\section*{Hole saturation by interstitial zinc donors}

\textbf{Problem.} Two InP samples are brought to equilibrium with zinc vapour at one temperature and one high phosphorus pressure, then quenched. The readings, made for this exercise and rounded as data are, give the zinc pressure $P$, hole density $p$ and total zinc density $C$.

\begin{center}
\begin{tabular}{cccc}
Run & $P$ (Pa) & $p$ (cm$^{-3}$) & $C$ (cm$^{-3}$)\\ \hline
1 & 50 & 2.1 × 10¹⁸ & 6.5 × 10¹⁸\\
2 & 200 & 2.7 × 10¹⁸ & 2.4 × 10¹⁹
\end{tabular}
\end{center}

Relative standard errors are 5\% in $p$, 5\% in $C$ and 3\% in $P$, all independent. Find the two incorporation constants and the limiting hole density.

\textbf{Model.} Zinc sits on indium sites as acceptors Zn$_s^-$ (density $C_s$) and between sites as donors Zn$_i^+$ (density $C_i$):
\begin{equation}
\mathrm{Zn(g)}+V_{\mathrm{In}}\rightleftharpoons \mathrm{Zn}_s^-+h^+,\qquad
\mathrm{Zn(g)}+h^+\rightleftharpoons \mathrm{Zn}_i^+ .
\end{equation}
Premises: constant activity coefficients; neutral-vacancy density fixed by temperature and phosphorus pressure and absorbed in $K_s$; electrons and other dopants neglected; the quench preserves $C_s$, $C_i$ and their charges. Then
\begin{equation}
C_s\,p=K_sP,\qquad C_i/p=K_iP,\qquad p=C_s-C_i .
\end{equation}
Substitution gives $p^2(1+K_iP)=K_sP$, so
\begin{equation}
p=\left[\frac{K_sP}{1+K_iP}\right]^{1/2}\longrightarrow p_\infty=\left(\frac{K_s}{K_i}\right)^{1/2}\quad(P\to\infty).
\end{equation}
The total is $C=C_s+C_i=p(1+2K_iP)$. With $u=K_iP$,
\begin{equation}
\frac{d\ln C}{d\ln u}=\frac{1}{2(1+u)}+\frac{2u}{1+2u}>0 ,
\end{equation}
so total zinc keeps rising while $p$ saturates.

\textbf{Inversion.} Each run with $C>p$ fixes both constants:
\begin{equation}
K_i=\frac{C-p}{2pP},\qquad K_s=\frac{p(p+C)}{2P},\qquad
p_\infty=p\left[\frac{C+p}{C-p}\right]^{1/2}.
\end{equation}
The pressure cancels from $p_\infty$.

\textbf{Errors.} To first order, with $a=C/(C-p)$, $b=p/(C+p)$ and $g=pC/(C^2-p^2)$,
\begin{equation}
\begin{aligned}
d\ln K_i&=a\,(d\ln C-d\ln p)-d\ln P,\\
d\ln K_s&=(1+b)\,d\ln p+(1-b)\,d\ln C-d\ln P,\\
d\ln p_\infty&=(1+g)\,d\ln p-g\,d\ln C .
\end{aligned}
\end{equation}
Independent errors add in quadrature with these coefficients. Both $a$ and $g$ diverge as $C\to p$: a run with few interstitials determines $K_i$ and $p_\infty$ poorly.

$K_s$ and $K_i$ share the same readings, so their errors are correlated; the error of $p_\infty$ therefore comes from the third line.

\textbf{Results.} The runs are combined by geometric means, which preserve $p_\infty^2=K_s/K_i$. The relative error of a mean is half the root sum of squares of the two run errors.

\begin{center}
\begin{tabular}{lcccc}
 & Run 1 & Run 2 & Mean & Error of mean (\%)\\ \hline
$K_i$ (Pa$^{-1}$) & 0.0210 & 0.0197 & 0.0203 & 6.9\\
$K_s$ (cm$^{-6}$\,Pa$^{-1}$) & 1.81 × 10³⁵ & 1.80 × 10³⁵ & 1.80 × 10³⁵ & 5.5\\
$p_\infty$ (cm$^{-3}$) & 2.94 × 10¹⁸ & 3.02 × 10¹⁸ & 2.98 × 10¹⁸ & 4.5
\end{tabular}
\end{center}

For each quantity the two runs differ by less than the standard error of their difference.

Zinc pressure $P$ is the variable in the plot of $p$ and $C$, with the constants held at their means, $K_i=$ 0.0203 Pa$^{-1}$ and $K_s=$ 1.80 × 10³⁵ cm$^{-6}$ Pa$^{-1}$; the points are the readings. At low pressure the two curves nearly coincide; at high pressure $p$ levels off towards $p_\infty$ while $C$ keeps rising.

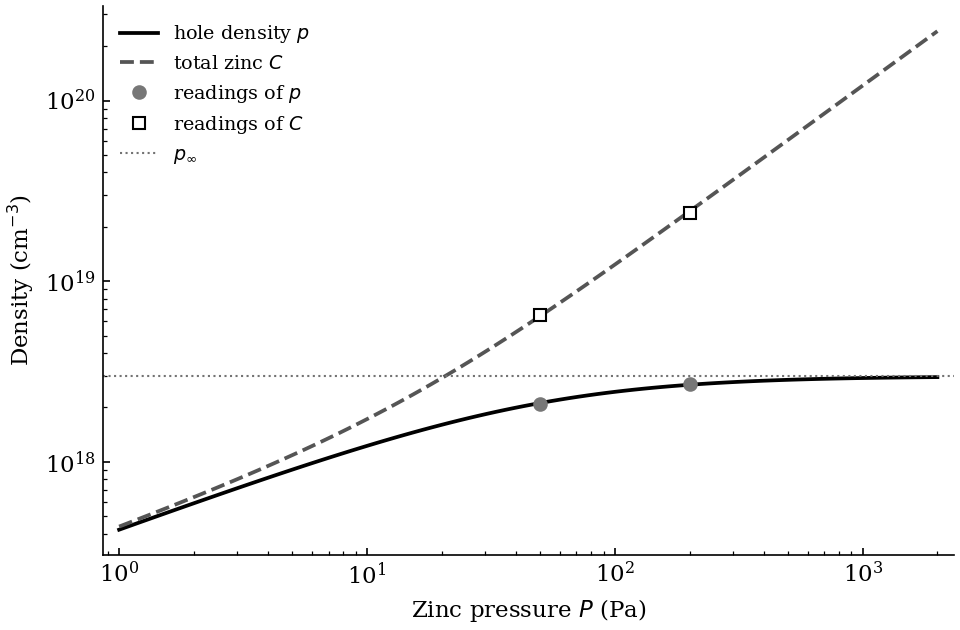

With the mean constants, doubling the pressure of run 2 raises $p$ by 5.3\% and $C$ by 99\%. In this model the added zinc divides almost equally between acceptors and donors: the ratio of the increments, $\Delta C_i/\Delta C_s$, is 0.988.